\section*{How the yield stress of a fine-grained film responds to change}

\subsection*{The loop and its energy balance}

A film of thickness $h$ is bonded to a substrate and has a free upper surface. It carries a uniform equibiaxial stress of magnitude $\sigma$. With $\mathbf z$ the unit normal of the film and $\mathbf I$ the unit tensor, the stress tensor is $\pm\sigma(\mathbf I-\mathbf z\mathbf z^{T})$, the upper sign meaning tension. The grains are columns whose boundaries stand perpendicular to the film.

We follow one slip system in one grain. Its glide plane has the unit normal $\mathbf n$, and its Burgers vector has the length $b$ and lies in that plane along the unit vector $\mathbf s$. The angle between $\mathbf n$ and $\mathbf z$ is $\phi$, and the angle between $\mathbf s$ and $\mathbf z$ is $\lambda$. Both are taken acute. The model has four premises.

\begin{enumerate}
\item The grain has a rectangular cross section. Its width $d$ is measured along the line in which the glide plane meets the film surface. Its length $\ell$ is measured in the film plane at right angles to that line.
\item A dislocation loop enters from the free surface, spans the width $d$ and glides down to the interface. It leaves line on the interface and on both side boundaries, and none at the free surface.
\item Each unit length of line costs the same energy $W$, independent of the direction of the line and of the dimensions of the grain. There is no other resistance to glide, and $\sigma$ stays constant while the loop passes.
\item The yield stress $\sigma_y$ is the value of $\sigma$ at which the work done on the completed loop equals the energy of the line it leaves. Other slip systems are not considered.
\end{enumerate}

The glide plane is inclined to the film plane by $\phi$. The loop therefore sweeps a rectangle of width $d$ and slant length $L=h/\sin\phi$. On its way down it moves sideways by $h\cot\phi$, so it reaches the interface within its own grain if
\begin{equation}
\ell\ \ge\ \ell_c=h\cot\phi .
\label{eq:fit}
\end{equation}
We require this condition until Change 5, where it is given up on purpose.

The shear stress on the slip system follows from the stress tensor and from $\mathbf s\cdot\mathbf n=0$:
\begin{equation}
\tau=\sigma\left|\mathbf s\cdot\mathbf n-(\mathbf s\cdot\mathbf z)(\mathbf n\cdot\mathbf z)\right|=\sigma\cos\phi\cos\lambda .
\label{eq:tau}
\end{equation}
We choose the sense of the loop so that the stress does positive work on it. By the Peach--Koehler law the glide force per unit length is then $\tau b$, and the work is $\tau b$ times the swept area.

\paragraph{Predict.} The work is proportional to an area and the cost to a length of line. What combination of $d$ and $L$ must the yield stress contain?

\paragraph{Answer.} It must contain the length of line divided by the area. The line consists of one bottom segment of length $d$ and two sides of length $L$, so the balance is
\begin{equation}
\sigma_y\cos\phi\cos\lambda\; b\,dL=W\,(d+2L).
\label{eq:balance}
\end{equation}
Division by $dL$ turns the right side into $W(1/L+2/d)$. With $L=h/\sin\phi$ this gives
\begin{equation}
\sigma_y=A\left(\frac{\sin\phi}{h}+\frac{2}{d}\right),
\qquad
A=\frac{W}{b\cos\phi\cos\lambda}.
\label{eq:yield}
\end{equation}
A thickness term $\sigma_h=A\sin\phi/h$ and a grain-size term $\sigma_d=A\,(2/d)$ add because the energies of the segments add.

Each term has its own meaning. A loop that has advanced a distance $x$ down the plane has changed the energy by $W(d+2x)-\tau b\,d\,x$. This decreases with $x$ once $\tau$ exceeds $(W/b)(2/d)$, that is, once $\sigma$ exceeds $\sigma_d$. Thus $\sigma_d$ is the stress that pays for laying down the two sides, and $\sigma_h$ is the surplus that repays the leading segment over the distance $L$.

\subsection*{The reference film}

The reference is a model of fine-grained aluminium with $h=1000$~nm and $d=100$~nm. We assume a grain length $\ell=1000$~nm, a Burgers vector of length $b=0.3$~nm, a film normal along $[111]$, and slip on the plane $(11\bar1)$ in the direction $[101]$. The scalar products of the unit vectors give
\begin{equation}
\cos\phi=\frac{1}{3},\qquad \sin\phi=\frac{2\sqrt2}{3},\qquad
\cos\lambda=\frac{2}{\sqrt6},\qquad \cos\phi\cos\lambda=\frac{\sqrt6}{9}.
\label{eq:angles}
\end{equation}
Hence $\phi=70.5^\circ$, $L=1061$~nm and $\ell_c=354$~nm, and condition~\eqref{eq:fit} is met.

For the line energy we take
\begin{equation}
W=\beta\mu b^2,\qquad \mu=\frac{C_{11}-C_{12}+C_{44}}{3},
\label{eq:W}
\end{equation}
with an assumed coefficient $\beta=0.5$. Here $\mu$ is the stiffness of a cubic crystal against simple shear on this slip system. The compiled room-temperature constants of aluminium, listed by Blaschke, are $C_{11}=106.75$~GPa, $C_{12}=60.41$~GPa and $C_{44}=28.34$~GPa. They give $\mu=24.9$~GPa, $W=6.99$~eV/nm and $A=13.7$~N/m. Since $\beta$, $b$ and the grain shape are assumed, all stresses below are those of the model.

\paragraph{Predict.} Which term of Eq.~\eqref{eq:yield} is larger, and by roughly what factor?

\paragraph{Answer.} The loop has two sides, each about ten times as long as its bottom. The grain-size term should therefore be about twenty times the thickness term. The calculation gives $\sigma_d=274.4$~MPa and $\sigma_h=12.9$~MPa, in the ratio $21.2$. Their sum is the reference yield stress $\sigma_0=287.3$~MPa.

\subsection*{One number governs the responses}

Let $f$ be the share of the grain-size term in the reference film. By Eq.~\eqref{eq:balance} it is also the fraction of the line that lies on the side boundaries:
\begin{equation}
f=\frac{\sigma_d}{\sigma_0}=\frac{2L}{d+2L}=\left(1+\frac{d\sin\phi}{2h}\right)^{-1}.
\label{eq:share}
\end{equation}
Here $f=0.955$, and the thickness term holds the remaining $4.5$\,\%.

Now multiply the thickness by $p$ and the width by $q$, keeping $A$ and $\phi$ fixed. The thickness term is divided by $p$ and the grain-size term by $q$, so
\begin{equation}
\frac{\sigma_y}{\sigma_0}=\frac{1-f}{p}+\frac{f}{q}.
\label{eq:rule}
\end{equation}
Differentiation at $p=q=1$ gives the response to small changes:
\begin{equation}
\frac{\partial\ln\sigma_y}{\partial\ln d}=-f,\qquad
\frac{\partial\ln\sigma_y}{\partial\ln h}=-(1-f).
\label{eq:slopes}
\end{equation}
The factor $A$ has cancelled, so these relative responses do not depend on the values assumed for $\beta$ and $b$. To make a prediction, decide which term a change acts on and weight the change by the share of that term.

\subsection*{Change 1: the grain width}

\paragraph{Predict.} Halve $d$ at fixed thickness. Does the yield stress rise or fall? Is the factor larger or smaller than two?

\paragraph{Reasoning.} The narrower loop sweeps half the area and so receives half the work at a given stress. It keeps both long sides and saves half of its short bottom segment, so its cost falls slightly. The stress must rise, by a factor a little smaller than two.

\paragraph{Calculation.} With $p=1$ and $q=1/2$, Eq.~\eqref{eq:rule} gives
\begin{equation}
\frac{\sigma_y}{\sigma_0}=(1-f)+2f=1+f=1.955.
\label{eq:halfd}
\end{equation}
Direct use of Eq.~\eqref{eq:yield} with $d=50$~nm gives $561.7$~MPa. The shortfall from $2\sigma_0$ is $\sigma_h$, the term that was not doubled.

\paragraph{Predict again.} Let the grains instead be twice as wide as in the reference film. Does the film keep more or less than half of its yield stress?

\paragraph{Answer.} It keeps slightly more than half, because the thickness term is untouched. Putting $q=2$ gives the ratio $1-f/2=0.523$ and a yield stress of $150.1$~MPa.

\subsection*{Change 2: the thickness}

\paragraph{Predict.} A second deposition continues the same columns, with no new barrier between the layers, until $h$ has doubled. Equation~\eqref{eq:yield} contains $1/h$. Will the yield stress be halved?

\paragraph{Reasoning.} The swept area doubles, but so do the two sides, which make up most of the line. Work and cost thus grow almost in proportion. The gain is that one bottom segment is now paid for by twice the area. This removes half of a share that is a little under a twentieth, so we expect a fall of about two percent.

\paragraph{Calculation.} The doubled thickness needs $\ell_c=707$~nm, so condition~\eqref{eq:fit} still holds. With $p=2$ and $q=1$,
\begin{equation}
\frac{\sigma_y}{\sigma_0}=\frac{1-f}{2}+f=\frac{1+f}{2}=0.977.
\label{eq:twoh}
\end{equation}
The yield stress falls by $2.3$\,\% to $280.9$~MPa. Since the thickness term is positive, no increase of $h$ can bring the yield stress below $\sigma_d$ at this grain width.

\paragraph{Predict again.} Suppose that the columns also double in width, over their whole height, during the second deposition. What happens now?

\paragraph{Answer.} Both terms are halved, so the yield stress is halved, to $143.7$~MPa. More generally, $p=q$ in Eq.~\eqref{eq:rule} gives $\sigma_y/\sigma_0=1/p$ for any $f$. A series of model films with $d$ proportional to $h$ therefore has $\sigma_y\propto1/h$ even when the side boundaries hold nearly all of the line. A $1/h$ dependence in such a series does not show that the interface supplies the strength.

\subsection*{Change 3: where the line is left, and at what cost}

We now relax premises 2 and 3 by giving each kind of segment its own energy per length: $W_i$ at the interface, $W_s$ at the sides and $W_t$ at the top. The cost becomes $(W_i+W_t)d+2W_sL$ while the work is unchanged, so
\begin{equation}
\sigma_y=\frac{1}{b\cos\phi\cos\lambda}\left[\frac{(W_i+W_t)\sin\phi}{h}+\frac{2W_s}{d}\right].
\label{eq:general}
\end{equation}
The reference film has $W_i=W_s=W$ and $W_t=0$.

\paragraph{Predict.} Cover the film with a cap that makes the loop leave a top segment with $W_t=W$. How much stronger does the film become?

\paragraph{Reasoning.} The cap adds one short segment to a line that consists mostly of long sides. The added segment costs as much as the bottom one, so the yield stress should rise by the share of the thickness term, between four and five percent.

\paragraph{Calculation.} The thickness term doubles, and
\begin{equation}
\frac{\sigma_y}{\sigma_0}=2(1-f)+f=2-f=1.045.
\label{eq:cap}
\end{equation}
The capped film yields at $300.3$~MPa. By Eq.~\eqref{eq:general}, the cap has the same effect as halving the thickness of the uncapped film.

\paragraph{Predict again.} Without a cap, halve either $W_i$ or $W_s$. Which of the earlier changes does each imitate?

\paragraph{Answer.} Equation~\eqref{eq:general} then contains these energies in the ratios $W_i/h$ and $W_s/d$. Halving $W_i$ acts like doubling $h$ and lowers the yield stress by $2.3$\,\%. Halving $W_s$ acts like doubling $d$ and lowers it by $47.7$\,\%.

\subsection*{Change 4: the orientation}

\paragraph{Predict.} Turn the crystal so that the film normal is $[100]$. Keep the slip system, $W$, $b$, $h$ and $\ell$, and keep the width $d$ along the new surface trace of the glide plane. The same scalar products now give
\begin{equation}
\cos\phi=\frac{1}{\sqrt3},\qquad \sin\phi=\sqrt{\frac{2}{3}},\qquad
\cos\lambda=\frac{1}{\sqrt2},\qquad \cos\phi\cos\lambda=\frac{1}{\sqrt6}.
\label{eq:angles100}
\end{equation}
Does the yield stress rise or fall, and does the small share of the thickness term protect it this time?

\paragraph{Reasoning.} Two things change. The factor $\cos\phi\cos\lambda$ grows by $3/2$, so a given film stress drives the loop harder. This acts through $A$ on both terms and multiplies them by $2/3$. The plane is also less steep, which lengthens the path to the interface and multiplies the thickness term by a further $\sqrt3/2$. Both effects lower the yield stress, but the second carries the small weight $1-f$. We expect a ratio just below $2/3$.

\paragraph{Calculation.} Condition~\eqref{eq:fit} holds, with $\ell_c=707$~nm. Combining the two factors gives
\begin{equation}
\frac{\sigma_y}{\sigma_0}=\frac{2}{3}\left[f+\frac{\sqrt3}{2}\,(1-f)\right]=0.663.
\label{eq:texture}
\end{equation}
The yield stress is $190.4$~MPa. The change of $A$ alone would have given $191.6$~MPa.

\subsection*{Change 5: the grain length}

\paragraph{Predict.} Return to the $[111]$ normal and shorten the grain until it is a square column, $\ell=d$. The length $\ell$ does not appear in Eq.~\eqref{eq:yield}. Can it affect the yield stress?

\paragraph{Reasoning.} Nothing happens while $\ell\ge\ell_c$. The square column, however, violates condition~\eqref{eq:fit}: its glide plane meets the end boundary of the grain before it can reach the interface. We let that boundary take up the leading segment at the same cost $W$. The segment is now repaid over a shorter path, so the yield stress rises. The path shrinks by the factor $\ell_c/d=3.54$, which adds about two and a half times the small thickness term. We expect a rise of a little more than a tenth.

\paragraph{Calculation.} By Eq.~\eqref{eq:balance}, the longest of the loops that enter from the free surface needs the lowest stress, and we use it to define $\sigma_y$. It starts at one end of the grain and stops at the other, so $L=\ell/\cos\phi$. The same balance gives
\begin{equation}
\sigma_y=A\left(\frac{\cos\phi}{\ell}+\frac{2}{d}\right),\qquad \ell\le\ell_c .
\label{eq:short}
\end{equation}
This joins Eq.~\eqref{eq:yield} continuously at $\ell=\ell_c$. Relative to the reference film,
\begin{equation}
\frac{\sigma_y}{\sigma_0}=f+(1-f)\,\frac{\ell_c}{\ell},
\label{eq:shortratio}
\end{equation}
which is $1.114$ for the square column. Its yield stress is $320.1$~MPa.

The thickness has dropped out of Eq.~\eqref{eq:short}. For square columns with $d\le h\cot\phi$ the yield stress is $A(2+\cos\phi)/d$. Doubling $h$ then has no effect on it, and halving the side of the square doubles it. The small thickness response of Change 2 belongs to grains long enough for the loop to reach the interface.

\subsection*{Change 6: the grain width, seen after cooling}

Return to the long grains of the reference film. Let the film be free of stress at the end of deposition and then cool by $\Delta T$ on a rigid substrate whose thermal expansion is isotropic. The compiled linear expansion coefficient of aluminium is $\alpha_f=23.1$~ppm/K (Kaye and Laby, NPL). For the substrate we assume $\alpha_s=3$~ppm/K. We hold both coefficients, the elastic constants and $W$ fixed over the interval and admit no other source of strain. The substrate then imposes the tensile strain $\Delta\alpha\,\Delta T$, with $\Delta\alpha=\alpha_f-\alpha_s$.

The elastic stress is this strain times the biaxial modulus $M$. To find $M$, split a unit equibiaxial stress into its hydrostatic part, $2/3$, and its deviator. The hydrostatic part gives the strain $2/[3(C_{11}+2C_{12})]$ in every direction. For a $[111]$ normal the deviator consists of shear components $-1/3$ in the cube axes, which add the in-plane strain $1/(6C_{44})$. For a $[100]$ normal it is diagonal, with in-plane components $1/3$, which add $1/[3(C_{11}-C_{12})]$. Hence
\begin{equation}
\frac{1}{M_{111}}=\frac{2}{3(C_{11}+2C_{12})}+\frac{1}{6C_{44}},
\label{eq:M111}
\end{equation}
\begin{equation}
\frac{1}{M_{100}}=\frac{2}{3(C_{11}+2C_{12})}+\frac{1}{3(C_{11}-C_{12})},
\label{eq:M100}
\end{equation}
so that $M_{111}=113.5$~GPa and $M_{100}=98.8$~GPa.

We treat the film as elastic below $\sigma_y$ and as flowing without hardening at $\sigma_y$. The stress after cooling and the temperature drop at which flow begins are then
\begin{equation}
\sigma=\min\left(M\Delta\alpha\,\Delta T,\ \sigma_y\right),\qquad
\Delta T_y=\frac{\sigma_y}{M\Delta\alpha}.
\label{eq:cool}
\end{equation}
The reference film has $\Delta T_y=126$~K. After cooling by $\Delta T=200$~K it has yielded and carries the stress $\sigma_0$.

\paragraph{Predict.} Repeat this cooling with grains of half the width. Does the final stress rise by the factor $1+f$ of Change 1?

\paragraph{Reasoning.} The yield stress rises by that factor, and so does $\Delta T_y$. The reference film began to flow after more than half of the cooling, at a fraction $0.63$ of it. Nearly doubling that fraction takes it beyond one, so the finer film stays elastic. Its final stress is higher than that of the reference film, but by less than the factor $1+f$.

\paragraph{Calculation.} The finer film has $\Delta T_y=246$~K. It ends at the elastic stress $M_{111}\Delta\alpha\,\Delta T=456$~MPa, which is $1.59$ times the reference value. Setting the elastic stress equal to Eq.~\eqref{eq:yield} gives the width at which the response stops:
\begin{equation}
d^{*}=2\left(\frac{M_{111}\Delta\alpha\,\Delta T}{A}-\frac{\sin\phi}{h}\right)^{-1}=61.9\ \mathrm{nm}.
\label{eq:dstar}
\end{equation}
Narrowing the grains below $d^{*}$ raises the yield stress further and leaves the stress after this cooling unchanged.

The yield stress and the stress left after cooling by $\Delta T=200$~K are compared in the figure as functions of the grain width, for long grains with a $[111]$ normal and $h=1000$~nm. The two coincide for $d\ge d^{*}$, while narrower grains stay elastic and end at 456~MPa. The yield stress follows the grain-size term $\sigma_d$ closely in narrow grains and bends toward the constant thickness term $\sigma_h$ in wide ones, the two terms being equal at $d=2L=2121$~nm.

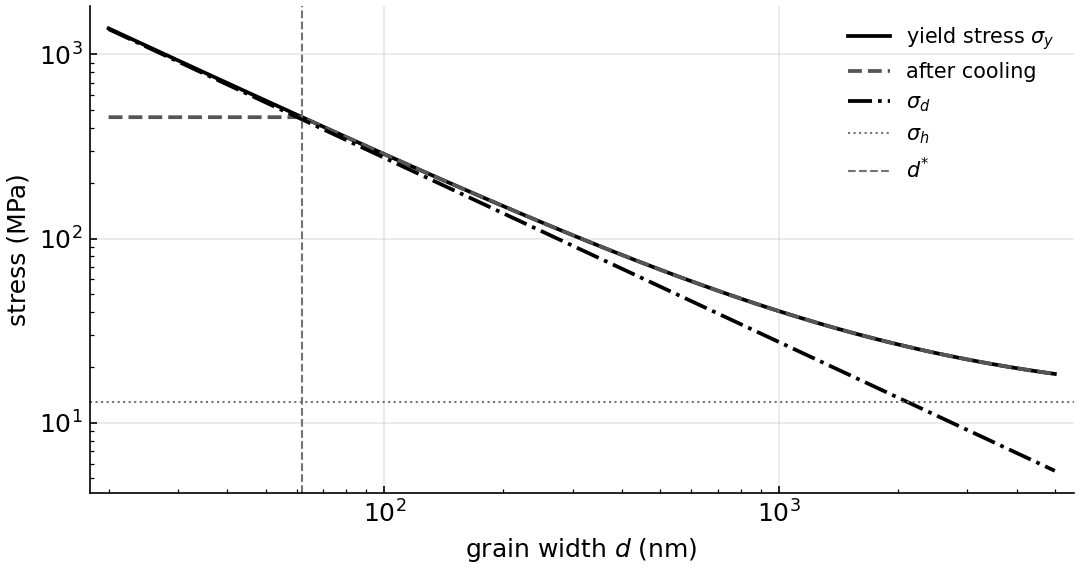

\paragraph{Predict again.} Change 4 lowered the yield stress by about a third. Does it lower $\Delta T_y$ by the same fraction?

\paragraph{Answer.} It lowers it by less. The compiled constants satisfy $2C_{44}>C_{11}-C_{12}$, so Eqs.~\eqref{eq:M111} and~\eqref{eq:M100} give $M_{100}<M_{111}$, and the $[100]$ film gains less stress per kelvin. The ratio of Eq.~\eqref{eq:texture} is multiplied by $M_{111}/M_{100}=1.15$. The onset of flow moves to $95.9$~K, which is $0.761$ times the reference value.

\subsection*{The responses side by side}

Each row of the table makes one change to the reference film.

\begin{center}
\begin{tabular}{llrr}
\hline
Change & Acts on & $\sigma_y/\sigma_0$ & $\sigma_y$ (MPa)\\
\hline
None & neither term & 1 & 287.3\\
Width halved & $\sigma_d$ & 1.955 & 561.7\\
Width doubled, or $W_s$ halved & $\sigma_d$ & 0.523 & 150.1\\
Thickness doubled, or $W_i$ halved & $\sigma_h$ & 0.977 & 280.9\\
Cap added & $\sigma_h$ & 1.045 & 300.3\\
Normal turned to $[100]$ & both terms & 0.663 & 190.4\\
Length cut to $\ell=d$ & $\sigma_h$ & 1.114 & 320.1\\
\hline
\end{tabular}
\end{center}

\paragraph{Predict.} How much widening of the grains cancels the strengthening by a cap?

\paragraph{Reasoning.} The cap adds between four and five percent. By Eq.~\eqref{eq:slopes}, each percent of widening removes nearly one percent of the yield stress. A widening of about five percent should suffice.

\paragraph{Calculation.} The capped film with width $qd$ has the reference yield stress when $2(1-f)+f/q=1$. For $f>1/2$ the solution is
\begin{equation}
q=\frac{f}{2f-1}=1.049.
\label{eq:cancel}
\end{equation}
Widening the grains of the model film from 100~nm to 105~nm cancels the whole effect of the cap.